# When does a deeply erased isolation cell in a NAND string turn itself off?

**Question**

An n-channel isolation cell sits between two floating channel sections of a NAND string. It is deeply erased: its threshold is −5 V with source and body at zero. Its gate is held at 0 V, which is 5 V above threshold, so the cell conducts when the channels are at zero. The claim is that it turns off by itself once both adjacent channels exceed

$$V^*=\left[-\frac g2+\sqrt{\left(\sqrt\psi+\frac g2\right)^2+V_g-V_T}\,\right]^2-\psi ,\qquad V_g>V_T,$$

with body factor $g$ and surface inversion potential $\psi$. What is the smallest model in which I can solve this in closed form and watch it happen? And why must *both* channels be high?

---

**Answer**

Two channel nodes joined by one cell are enough. The cell stops conducting when its inversion charge vanishes at both ends, and the two nodes show how charge sharing can bring this about.

## The cell

All potentials are measured from a grounded, uniformly doped p-type body. I assume a charge-trap cell with fixed stored charge, the depletion approximation, and a surface potential pinned at $\psi+v$ wherever the channel is inverted at local potential $v$. With gate capacitance $C_g$ per area, acceptor density $N_A$ and semiconductor permittivity $\varepsilon$, the body factor is $g=\sqrt{2q_e\varepsilon N_A}/C_g$.

Gauss's law at the surface gives the inversion charge per area, divided by $C_g$:

$$q(v)=V_g-V_{FB}-\psi-v-g\sqrt{\psi+v}.$$

The stored charge is contained in the flat-band voltage $V_{FB}$. Where the right side is negative there is no inversion, and $q=0$.

The zero-bias threshold is the gate voltage at which $q(0)=0$, so $V_T=V_{FB}+\psi+g\sqrt\psi$. Eliminating $V_{FB}$,

$$q(v)=V_g-V_T-v-g\left(\sqrt{\psi+v}-\sqrt\psi\right).$$

This falls strictly with $v$ until it reaches zero. Write $u=\sqrt{\psi+v}$ and call its value at the zero $u^*$. Then

$$u^{*2}+g\,u^*=V_g-V_T+\psi+g\sqrt\psi .$$

Adding $g^2/4$ completes the square on both sides:

$$\left(u^*+\frac g2\right)^2=V_g-V_T+\left(\sqrt\psi+\frac g2\right)^2 .$$

Since $u^*$ is a positive square root, the positive branch applies, and $V^*=u^{*2}-\psi$ is the formula in the question. The condition $V_g>V_T$ makes $V^*$ positive.

## The two nodes

Let the left and right channels have potentials $V_L<V_R$ and equal, constant capacitances $C$ to fixed potentials. The cell itself stores no mobile charge in this model. It carries the gradual-channel drift current from right to left,

$$I=\beta\int_{V_L}^{V_R}q(v)\,dv,\qquad C\frac{dV_L}{dt}=I=-C\frac{dV_R}{dt},$$

where $\beta$ is mobility times $C_g$ times width over length. The mean $M=(V_L+V_R)/2$ is conserved.

Define $F(v)=\int_v^{V^*}q\,dv'$ for $v<V^*$, and $F=0$ for $v\ge V^*$. Then $I=\beta[F(V_L)-F(V_R)]$. Substituting $dv=2u\,du$ gives, below $V^*$,

$$F=(u^*-u)^2\left[\frac{(u^*+u)^2}{2}+\frac{g\,(u^*+2u)}{3}\right].$$

There are three possible outcomes:

1. **$V_L\ge V^*$ at the start.** Both ends lack inversion charge, as does every potential between them. The current is zero and nothing moves. The cell is off.
2. **$V_L<V^*\le M$.** As long as $V_L\le V^*$, we have $V_R=2M-V_L\ge V^*$, so $F(V_R)=0$ and $C\,dV_L/dt=\beta F(V_L)$. The left node rises towards $V^*$. Because $F$ vanishes as the square of $V^*-V_L$, the time integral $\int dv/F$ diverges there. The limits for $t\to\infty$ are therefore $V_L=V^*$ and $V_R=2M-V^*$. The cell cuts itself off.
3. **$M<V^*$.** The nodes approach $V_L=V_R=M$. The current ends because the voltage difference ends, while $q(M)>0$. The cell is still on.

Outcome 3 shows that zero current alone is no proof of isolation. The test is zero inversion charge at both ends.

## Numbers

Take assumed values $\psi=$ 1 V and $g=$ 0.75 V$^{1/2}$. The steps are:

- $(\sqrt\psi+g/2)^2+V_g-V_T=$ 6.890625 V
- its square root: 2.625 V$^{1/2}$
- minus $g/2$: $u^*=$ 2.25 V$^{1/2}$
- squared, minus $\psi$: $V^*=$ **4.0625 V**

Now choose three starting states for the two nodes:

| Start $V_L$ (V) | Start $V_R$ (V) | Mean $M$ (V) | Final $V_L$ (V) | Final $V_R$ (V) | Cell at the end |
|---|---|---|---|---|---|
| 2 | 8 | 5 | 4.0625 | 5.9375 | off, by outcome 2 |
| 1 | 5 | 3 | 3 | 3 | on, by outcome 3 |
| 4.5 | 7 | 5.75 | 4.5 | 7 | off, by outcome 1 |

In the first row the right channel is above $V^*$ from the outset, yet the initial current is $I/\beta=$ 2.51 V². One high channel does not isolate: the low end still supplies electrons, which drift to the high end. They stop when the low end has itself risen to $V^*$.

The second row also starts with its right channel above $V^*$. There, however, the shared charge is too small to hold both nodes at that level, and the high channel is pulled down.

How high must the mean potential be for the cell to cut itself off? The plot shows the final potentials against $M$ for starts with $V_L<V^*$, with $\psi=$ 1 V, $g=$ 0.75 V$^{1/2}$ and $V_g-V_T=$ 5 V held fixed. Below $M=V^*$ the two channels end at the same potential; above it the left one stays at $V^*$ = 4.0625 V, while the right one keeps all the excess.

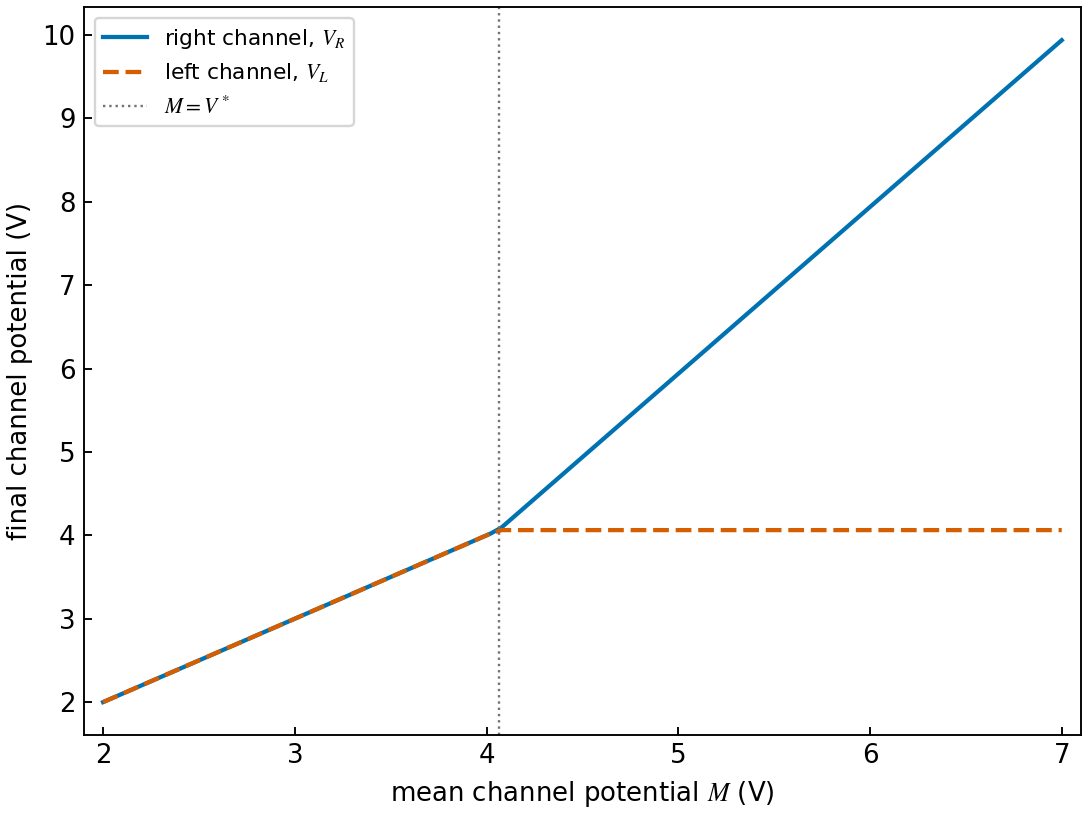

## Comparison with the general statement

The two-node model reproduces the claim: the cell is off precisely when the lower of the two channel potentials is at least $V^*$. At $V^*$ itself the inversion charge is already zero, so "exceed" may be read as "reach or exceed". The formula for $V^*$ contains neither $C$ nor $\beta$. The starting potentials decide whether both nodes end at or above $V^*$, and $\beta/C$ sets how fast they move.

**Without the body effect.** Let $g\to0$ at fixed $V_T$. The formula becomes $V^*=V_g-V_T=$ 5 V. The body effect thus lowers the cut-off level by 0.9375 V in this example. The third row tests the difference: its left channel at 4.5 V lies between the two levels. With $g=0$ that cell would conduct, with initial $I/\beta=(V_g-V_T-V_L)^2/2=$ 0.125 V². With the assumed $g$ it is off.

**Changing the gate voltage.** Differentiating the formula gives

$$\frac{dV^*}{dV_g}=\frac{1}{1+g/(2u^*)},$$

which is 0.857 here. A lower gate voltage therefore lets the cell cut off at a lower channel potential. A deeper erase acts in the opposite direction, because $V^*$ depends on $V_g$ and $V_T$ through their difference: each small step down in $V_T$ raises the required channel potential by this same factor times the step.